# Radial return: from a trial stress to a plastic stress

A solder bump cools between a die and a substrate that contract by different amounts. At the end of each temperature step, its stress must satisfy elasticity, the yield condition and the flow rule together. For von Mises plasticity with linear isotropic hardening, these requirements reduce to one linear equation. Cover the text below each **Predict** prompt until you have an answer.

## 1. Premises and conventions

Strains are small, tensile stress is positive, and shear components $\varepsilon_{ij}$ are tensor components, half the engineering shear. The contraction $\mathbf a:\mathbf b$ means $\sum_{ij}a_{ij}b_{ij}$, and $\mathbf I$ is the unit tensor. The response is independent of rate.

**Strain and elasticity.** The total strain is the sum of elastic, plastic and thermal parts,

$$\boldsymbol\varepsilon=\boldsymbol\varepsilon^e+\boldsymbol\varepsilon^p+\boldsymbol\varepsilon^{th},$$

with isotropic thermal strain, $\boldsymbol\varepsilon^{th}\propto\mathbf I$. With bulk modulus $K$ and shear modulus $G>0$,

$$\boldsymbol\sigma=K\,\mathrm{tr}(\boldsymbol\varepsilon^e)\,\mathbf I+2G\,\mathrm{dev}\,\boldsymbol\varepsilon^e ,\qquad \mathrm{dev}\,\mathbf a=\mathbf a-\tfrac13\mathrm{tr}(\mathbf a)\,\mathbf I .$$

**Yield.** Let $\mathbf s=\mathrm{dev}\,\boldsymbol\sigma$. The von Mises stress and the yield function are

$$q(\mathbf s)=\sqrt{\tfrac32\,\mathbf s:\mathbf s},\qquad f=q-(Y_0+Hp),$$

where $Y_0>0$ is the initial yield stress, $H\ge0$ the hardening modulus and $p$ the equivalent plastic strain, defined by $dp=\sqrt{\tfrac23\,d\boldsymbol\varepsilon^p:d\boldsymbol\varepsilon^p}$. Admissible states have $f\le0$.

**Flow.** The flow rule is associative: $d\boldsymbol\varepsilon^p=d\lambda\,\partial f/\partial\boldsymbol\sigma$, with $d\lambda\ge0$, and $d\lambda=0$ wherever $f<0$.

The parameters $K$, $G$, $Y_0$ and $H$ are constant during the temperature step.

## 2. The flow direction

**Predict:** which way does the gradient of $q$ point in stress space?

Treat the nine stress components as independent. Since $q^2=\tfrac32\,\mathbf s:\mathbf s$, a stress change $d\boldsymbol\sigma$ gives

$$2q\,dq=3\,\mathbf s:d\mathbf s=3\,\mathbf s:d\boldsymbol\sigma .$$

The last equality holds because $\mathbf s$ has zero trace, so the isotropic part of $d\boldsymbol\sigma$ does not contribute. Hence, for $q>0$,

$$\frac{\partial q}{\partial\boldsymbol\sigma}=\frac{3\,\mathbf s}{2q}\equiv\mathbf n .$$

The gradient points along the deviator itself. Its size follows from $\mathbf s:\mathbf s=\tfrac23q^2$:

$$\tfrac23\,\mathbf n:\mathbf n=\tfrac23\cdot\frac{9}{4q^2}\cdot\frac{2q^2}{3}=1 .$$

Therefore $dp=d\lambda$, and the flow rule becomes $d\boldsymbol\varepsilon^p=dp\,\mathbf n$. Because $\mathrm{tr}\,\mathbf n=0$, plastic flow preserves volume.

## 3. The implicit step

The state at the start of the step, marked $n$, is known. Its current yield stress is

$$Y=Y_0+Hp_n .$$

The strain increment $\Delta\boldsymbol\varepsilon$ and the temperature change are prescribed. Backward Euler evaluates the flow direction at the end of the step. Quantities without a subscript $n$ now refer to that end:

$$\Delta\boldsymbol\varepsilon^p=\Delta p\,\frac{3\,\mathbf s}{2q},\qquad \Delta p\ge0,\qquad q\le Y+H\Delta p,\qquad \Delta p\,\bigl(q-Y-H\Delta p\bigr)=0 .$$

If $\Delta p=0$, the plastic strain increment is zero and no direction is needed.

**Predict:** what stress would result if the plastic strain were frozen during the step?

The deviatoric part of the elastic law then gives the *trial deviator*

$$\mathbf s^{tr}=\mathbf s_n+2G\,\mathrm{dev}\,\Delta\boldsymbol\varepsilon,\qquad Q=q(\mathbf s^{tr}).$$

The thermal strain is absent because its deviator is zero. Restoring plastic flow reduces the elastic strain by $\Delta\boldsymbol\varepsilon^p$, so

$$\mathbf s=\mathbf s^{tr}-2G\,\Delta\boldsymbol\varepsilon^p .$$

The mean stress keeps its trial value, since $\mathrm{tr}\,\Delta\boldsymbol\varepsilon^p=0$.

## 4. Why the return is radial

Suppose $\Delta p>0$. The last condition of the implicit step then requires $q=Y+H\Delta p$, which is positive, so the flow direction is defined. Insert the flow rule:

$$\mathbf s=\mathbf s^{tr}-\frac{3G\Delta p}{q}\,\mathbf s
\quad\Longrightarrow\quad
\Bigl(1+\frac{3G\Delta p}{q}\Bigr)\mathbf s=\mathbf s^{tr}.$$

**Predict:** the direction of $\mathbf s$ was unknown. What does this equation say about it?

The bracket is a positive number, so $\mathbf s$ and $\mathbf s^{tr}$ have the same direction. The correction moves the stress along the straight line from the trial point towards the origin of deviatoric stress space.

Now take the von Mises stress of both sides. For any $c\ge0$, $q(c\,\mathbf s)=c\,q(\mathbf s)$, and therefore

$$q+3G\Delta p=Q .$$

The tensor equation has become a scalar one.

## 5. The plastic strain increment

**Predict:** which second relation between $q$ and $\Delta p$ closes the problem?

It is the yield condition at the end of the step, $q=Y+H\Delta p$. Eliminating $q$ gives

$$Q-3G\Delta p=Y+H\Delta p ,$$

and thus

$$\boxed{\Delta p=\frac{Q-Y}{3G+H}}$$

It remains to decide when this plastic solution applies.

- **If $Q\le Y$:** a positive $\Delta p$ would have to equal $(Q-Y)/(3G+H)\le0$, a contradiction. So $\Delta p=0$ and $\mathbf s=\mathbf s^{tr}$, which is admissible.
- **If $Q>Y$:** choosing $\Delta p=0$ would leave $q=Q>Y$, which is inadmissible. So $\Delta p>0$, and the boxed value is the unique solution.

The trial stress alone therefore decides between an elastic and a plastic step.

## 6. The scaled deviator

For a plastic step, parallel deviators are related by the ratio of their von Mises stresses:

$$\mathbf s=\beta\,\mathbf s^{tr},\qquad \beta=\frac qQ=1-\frac{3G\Delta p}{Q}.$$

Substitution of $\Delta p$ yields

$$\boxed{\beta=1-\frac{3G\,(Q-Y)}{Q\,(3G+H)}}$$

**Predict:** can the correction overshoot the origin and reverse the stress?

Put the expression over a common denominator:

$$\beta=\frac{3GY+HQ}{Q\,(3G+H)} .$$

Every term is nonnegative and $3GY>0$, so $\beta>0$. Since $Q>Y$, the first form gives $\beta<1$. The deviator shrinks without reversing. For $H=0$ the factor becomes $Y/Q$, and the stress returns to the original yield surface.

The remaining updates are

$$p=p_n+\Delta p,\qquad \boldsymbol\varepsilon^p=\boldsymbol\varepsilon^p_n+\Delta p\,\frac{3\,\mathbf s^{tr}}{2Q},\qquad \boldsymbol\sigma=\sigma_m^{tr}\,\mathbf I+\beta\,\mathbf s^{tr},$$

where $\sigma_m^{tr}$ is the trial mean stress. The trial direction may replace the final one because the two coincide.

## 7. A path without time-step error

**Predict:** if the loading direction stays fixed, does one large step differ from the solution of the rate equations?

Let $\mathbf s_n=q_n\mathbf N$ with fixed $\mathbf N$, $q(\mathbf N)=1$ and $0\le q_n\le Y$. Let the imposed strain drive the stress monotonically along $+\mathbf N$. Define $r$ as the von Mises stress that the path would produce with frozen plastic strain; it rises from $q_n$ to $Q>Y$.

Up to $r=Y$ the response is elastic. Beyond it, $\mathbf n=\tfrac32\mathbf N$, so elasticity and continued yielding require

$$dq=dr-3G\,dp,\qquad dq=H\,dp .$$

Hence $dp=dr/(3G+H)$, and

$$\Delta p=\int_Y^Q\frac{dr}{3G+H}=\frac{Q-Y}{3G+H}.$$

This is the implicit result. The final stress agrees too, because both calculations give $q=Q-3G\Delta p$ along $\mathbf N$. Under these premises, the backward Euler step has no time-discretisation error.

## 8. One cooling step of a solder bump

Consider a model of a tin-silver solder bump. Its material parameters and initial state are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---:|---|
| Shear modulus $G$ | 15 GPa | assumed |
| Hardening modulus $H$ | 500 MPa | assumed |
| Initial yield stress $Y_0$ | 30 MPa | assumed |
| Previous plastic strain $p_n$ | 0.4 % | assumed |
| Previous axial tension $\sigma_0$ | 15 MPa | assumed |
| Expansion difference, substrate minus die, $\Delta\alpha$ | 14 ppm/K | assumed |
| Temperature drop $\theta$ | 5 K | given |
| Distance from the neutral point $L$ | 2 mm | given |
| Bump height $h$ | 80 µm | given |

The $z$ axis points from substrate to die, and $x$ points outward from the neutral point, where the two do not move relative to each other. Both bodies contract freely in the plane. The substrate surface moves inward farther than the die surface by $L\Delta\alpha\theta$. Uniform shear across the bump gives the engineering shear increment

$$\gamma=\frac{L\,\Delta\alpha\,\theta}{h},$$

or 0.175 %. The model takes the rest of the bump's strain increment to be its own free thermal contraction. The mean stress thus stays at $\sigma_0/3$, and the deviatoric strain increment has the components $\varepsilon_{xz}=\varepsilon_{zx}=\gamma/2$.

**Trial state.** The initial stress is uniaxial along $z$, with normal deviators $-\sigma_0/3$, $-\sigma_0/3$ and $2\sigma_0/3$. The step adds the shear stress $\tau^{tr}=G\gamma$, which is 26.2 MPa. Thus

$$Q=\sqrt{\tfrac32\Bigl[\tfrac{6}{9}\sigma_0^2+2(\tau^{tr})^2\Bigr]}=\sqrt{\sigma_0^2+3(\tau^{tr})^2},$$

which equals 47.9 MPa. The current yield stress is $Y=Y_0+Hp_n$, or 32 MPa. Since $Q>Y$, the step is plastic.

**Predict:** no deviatoric normal strain was imposed. Will the axial deviator nevertheless change?

**Return.** The boxed formulas give

- $\Delta p$ = 0.0349 %,
- $\beta$ = 0.672,
- shear stress $\beta\tau^{tr}$ = 17.6 MPa,
- axial deviator $2\beta\sigma_0/3$ = 6.72 MPa, down from 10 MPa.

The axial deviator falls because plastic flow follows the whole deviator. It adds positive axial plastic strain, and at fixed total deviatoric strain the axial elastic strain decreases by the same amount.

The deviatoric stress components after a single step are plotted against the temperature drop $\theta$, together with the trial shear; the initial state and all other parameters keep their values from the table. Up to $Q=Y$, at a drop of 3.11 K, the final shear equals the trial shear and the axial deviator stays constant. For larger drops the final shear rises only slowly, while the axial deviator falls.

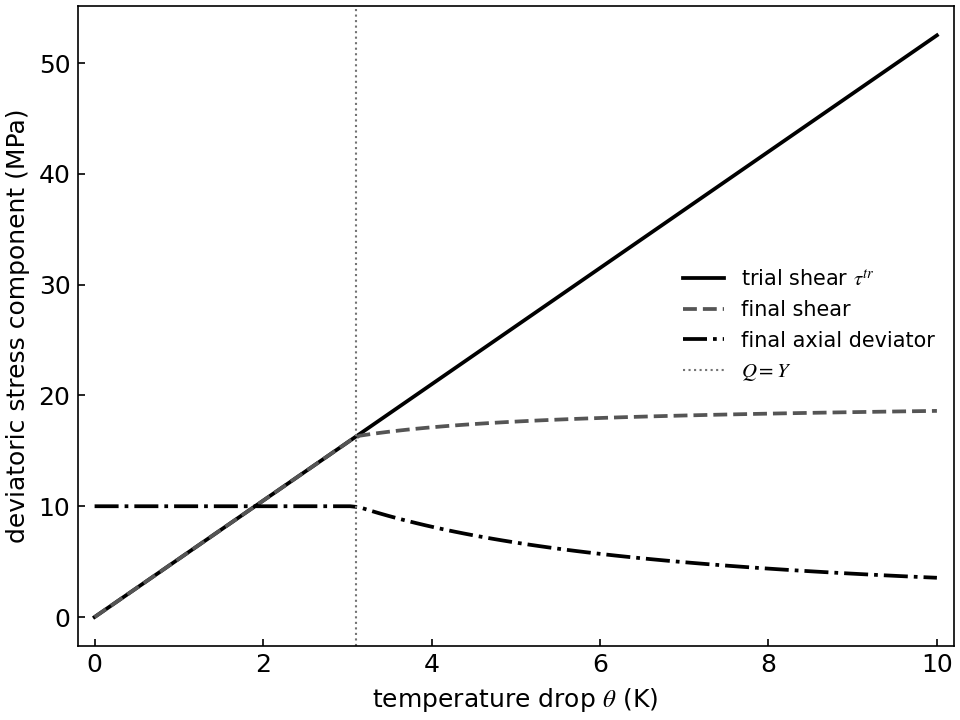

**Check.** The final von Mises stress $\beta Q$ is 32.17 MPa, equal to the hardened yield stress $Y+H\Delta p$. The strains also balance. The elastic shear is $\beta\tau^{tr}/G$, or 0.118 %, and the plastic shear increment is

$$\gamma^p=2\,\Delta p\,\frac{3\beta\tau^{tr}}{2\beta Q}=\frac{3\,\Delta p\,\tau^{tr}}{Q},$$

or 0.0574 %. Their sum is the imposed shear $\gamma$.